An electron of 13.6 eV flies past a bare nucleus of charge $Z$ and emits a photon. The Gaunt factor $g$ is its exact nonrelativistic dipole emission divided by Kramers' estimate, which already contains $Z^2$. What charge do nuclei A and B carry?

Start with distant passes. At impact parameter $b$ the kick in velocity scales as $Z/b$, so the radiation scales as $Z^2/b^2$. Weighted by the ring area $2\pi b\,db$, this gives $Z^2\,db/b$: a logarithm. Its upper limit is $b\sim v/\omega$, beyond which the kick is too slow to radiate at frequency $\omega$. Hence the straight dashed lines, all with one slope.

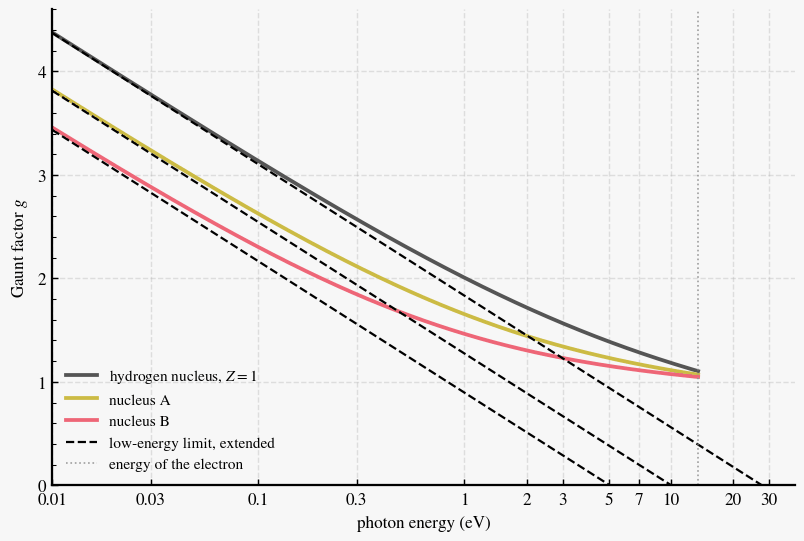

The charge survives in the lower limit. Deflection becomes strong at $b\sim Ze^2/mv^2$ (Gaussian units), so a larger $Z$ shortens the logarithm and shifts the line left. For $Z$ well above 1, the full calculation puts its zero at

$$\hbar\omega_0=\frac{4E}{e^{\gamma}Z}\approx\frac{30.6\ \text{eV}}{Z},$$

with $E$ the electron's energy and $\gamma=0.577$.

Follow the dashed line that yellow joins at the left down to $g=0$, and divide 30.6 eV by the energy there: the nearest integer is 3, lithium. The salmon curve's line ends at half that energy, so B has twice the charge: carbon.

Towards the right, close passes take over. The attracted electron whips round the nucleus, and this sharp turn keeps $g$ near 1 where the straight lines fail.